PROBLEM

Light excites electrons in an emitter, and some of them cross a barrier into a collector. Find how the yield Y, the number of emitted electrons per absorbed photon, rises above its threshold photon energy E_T when the excited energy distribution ends as (E_max − E)^s. Treat unscattered direct transitions separately. Then obtain the prefactor for a metal–semiconductor (Schottky) barrier and evaluate it for a model Au/n-TiO₂ diode.

SOLUTION

(a) Premises and conventions

Energies E are measured from the bottom of the emitter band in which the excited electron moves. The top of the barrier lies at W > 0 on this scale. The photon energy is hν.

1. The temperature is zero, so the edge of the occupied states is sharp.
2. Each absorbed photon excites one electron. Excited electrons fill all directions of motion equally.
3. The emitter band and the collector band are parabolic and isotropic with the same mass m. The collector band has its minimum at zero wavevector.
4. The interface is flat and conserves the wavevector component k∥ parallel to it.
5. An electron that is allowed to cross does so with probability 1, and one that is not allowed does not tunnel. Electrons lose no energy on the way to the interface, and those that do not cross on first arrival are not counted.

(b) The escape cone

Let k_z be the normal wavevector in the emitter and q_z that in the collector. Energy conservation at the interface reads

ħ²(k∥² + k_z²)/(2m) = W + ħ²(k∥² + q_z²)/(2m).

Because the masses are equal, the k∥ terms cancel:

ħ²k_z²/(2m) = W + ħ²q_z²/(2m).

A propagating state in the collector needs q_z² > 0. With θ the angle between the electron's motion and the normal pointing to the collector, ħ²k_z²/(2m) = E cos²θ. Escape therefore requires

cos θ > cos θ_c = √(W/E), with E > W.

The fraction of all directions inside this cone is

p(E) = (1/4π) · 2π ∫₀^θ_c sin θ dθ = ½[1 − √(W/E)].

Put E = W + ε. Expanding (1 + ε/W)^(−1/2) = 1 − ε/(2W) + O(ε²) gives

p = ε/(4W) + O(ε²).

The escape cone thus opens linearly with excess energy.

(c) The exponent for a distribution of final energies

Consider transitions that do not conserve the electron wavevector, with a constant matrix element. Whatever supplies the missing wavevector is taken to exchange no energy. An electron that starts at E_i ends at E = E_i + hν.

Let the occupied states end at E_edge, and let their density near this edge vary as (E_edge − E_i)^s with s > −1. Since E_max = E_edge + hν,

E_max − E = E_edge − E_i.

The final energies per absorbed photon are therefore distributed as

n(E) = A (E_max − E)^s.

The factor A contains the density of final states and the normalisation by the total absorption. Both are taken as continuous and nonzero at threshold, so A may be replaced there by its threshold value to leading order.

Emission begins when E_max = W, hence

E_T = W − E_edge and Δ ≡ hν − E_T = E_max − W.

For small Δ > 0 the yield is

Y = ∫ n(E) p(E) dE ≈ [A/(4W)] ∫₀^Δ (Δ − ε)^s ε dε.

Substitute u = Δ − ε:

∫₀^Δ u^s (Δ − u) du = Δ^(s+2)/(s+1) − Δ^(s+2)/(s+2) = Δ^(s+2)/[(s+1)(s+2)].

The result is

Y ≈ A (hν − E_T)^(s+2) / [4W(s+1)(s+2)].

The O(ε²) term of p contributes at order Δ^(s+3), so it does not change the leading exponent.

Three cases follow.

• Metal: the density of occupied states is finite up to the Fermi level. Then s = 0 and Y ∝ (hν − E_T)².

• Indirect transitions from a filled parabolic band in three dimensions: the number of states within an energy u of the band top varies as k³ ∝ u^(3/2). Its derivative, the density of states, varies as u^(1/2). Then s = 1/2 and Y ∝ (hν − E_T)^(5/2).

• Linear edge: the density of occupied states varies as u. Then s = 1 and Y ∝ (hν − E_T)³.

(d) Unscattered direct transitions

Now the wavevector is conserved in the optical transition. Take a filled valence band of mass m_v and a conduction band of mass m_c = m, both parabolic and isotropic about zero wavevector, with gap E_g. Then

hν = E_g + ħ²k²/(2m_c) + ħ²k²/(2m_v).

The excited electron has the single kinetic energy

E = ħ²k²/(2m_c) = r(hν − E_g), where r = m_v/(m_c + m_v).

There is no spread of energies to integrate over. Emission starts at E = W, so

E_T = E_g + W/r = E_g + W(1 + m_c/m_v).

Above threshold E − W = r(hν − E_T). The yield per electron excited by this transition is p(E), and part (b) gives

Y ≈ r(hν − E_T)/(4W).

The exponent is 1. The missing power, compared with s = 0, is the one that integration over a step-like energy distribution supplies.

(e) The Schottky barrier with its prefactor

For the metal, E_F is the Fermi energy above the band bottom. The barrier φ_B is the height of the semiconductor conduction-band edge at the interface above the Fermi level. Therefore

W = E_F + φ_B, E_max = E_F + hν, E_T = φ_B.

Take φ_B < hν ≤ E_F, and take the product of initial and final densities of states as constant. Initial energies between E_F − hν and E_F then give final energies spread uniformly from E_F to E_F + hν. Normalising to one excited electron gives

n(E) = 1/hν.

Thus A = 1/hν and s = 0. The result of part (c) becomes

Y_thr = (hν − φ_B)² / [8(E_F + φ_B)hν].

The integral can also be done with the full cone:

Y_cone = (1/hν) ∫ ½[1 − √(W/E)] dE, from W to E_max,
= (1/hν){½(E_max − W) − √W(√E_max − √W)}
= (√E_max − √W)²/(2hν).

Since hν − φ_B = E_max − W = (√E_max − √W)(√E_max + √W),

Y_cone = (hν − φ_B)² / [2hν(√E_max + √W)²].

As E_max → W, the bracket (√E_max + √W)² tends to 4W and Y_cone/Y_thr tends to 1. This confirms the factor 8. Above threshold E_max > W, so the bracket exceeds 4W and Y_thr lies above Y_cone.

(f) Numerical illustration: a model Au/n-TiO₂ diode

The model uses an assumed barrier φ_B = 1.0 eV and an assumed Fermi energy E_F = 5.5 eV for the gold film. The photon energy is hν = 1.5 eV, and the film absorbs 0.001 W.

The compiled transport gap of rutile TiO₂ is 3.05 eV (Jiangang He 2017). The photon energy is smaller, so one photon cannot supply the energy for a free electron–hole pair across this gap. The calculation counts the electrons excited in the gold.

The energies entering the yield are

W = E_F + φ_B = 6.50 eV,
E_max = E_F + hν = 7.00 eV,
hν − φ_B = 0.500 eV.

The threshold formula gives

Y_thr = 0.321%.

The full cone gives

Y_cone = 0.309%.

The threshold formula is therefore 3.8% above the full-cone result in this model.

Photon energy hν is varied in the plot of Y_thr and Y_cone, with φ_B = 1.0 eV and E_F = 5.5 eV held fixed. Both yields rise from zero at hν = φ_B and nearly coincide close to threshold, while at higher photon energies the threshold formula runs increasingly above the full-cone result.

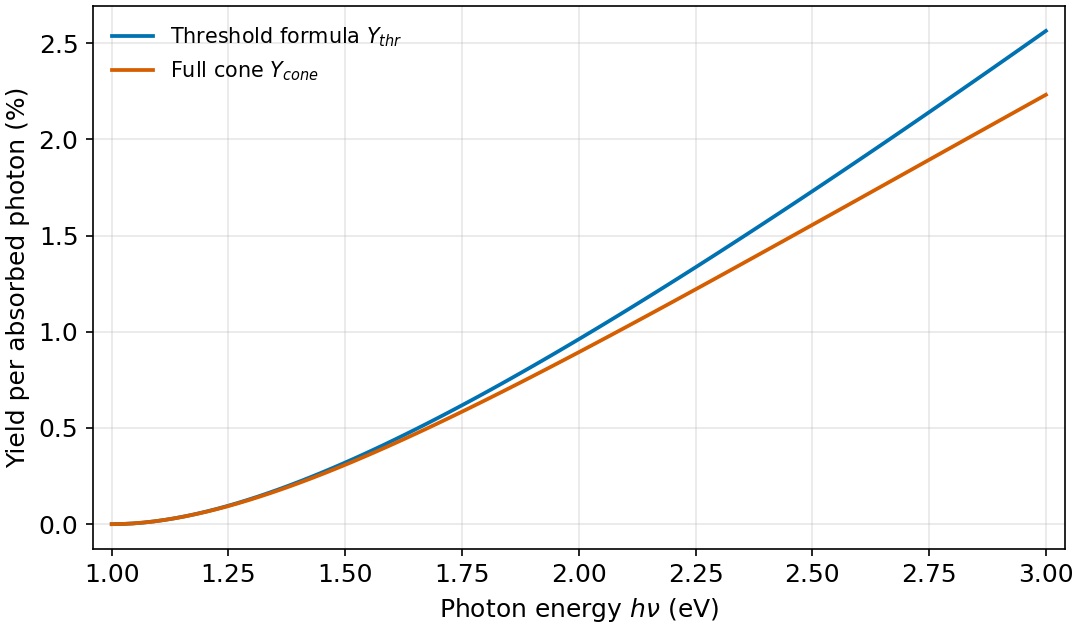

The film absorbs P_abs/hν photons per second. If every emitted electron is collected, the photocurrent has magnitude

I = e Y_cone P_abs/hν = 2.06 × 10⁻⁶ A,

where e is the elementary charge.

Answer: Y ∝ (hν − E_T)^(s+2) for the distributed final energies of part (c), and Y ∝ hν − E_T for the unscattered direct transitions of part (d). The model diode has a full-cone yield of 0.309% per absorbed photon.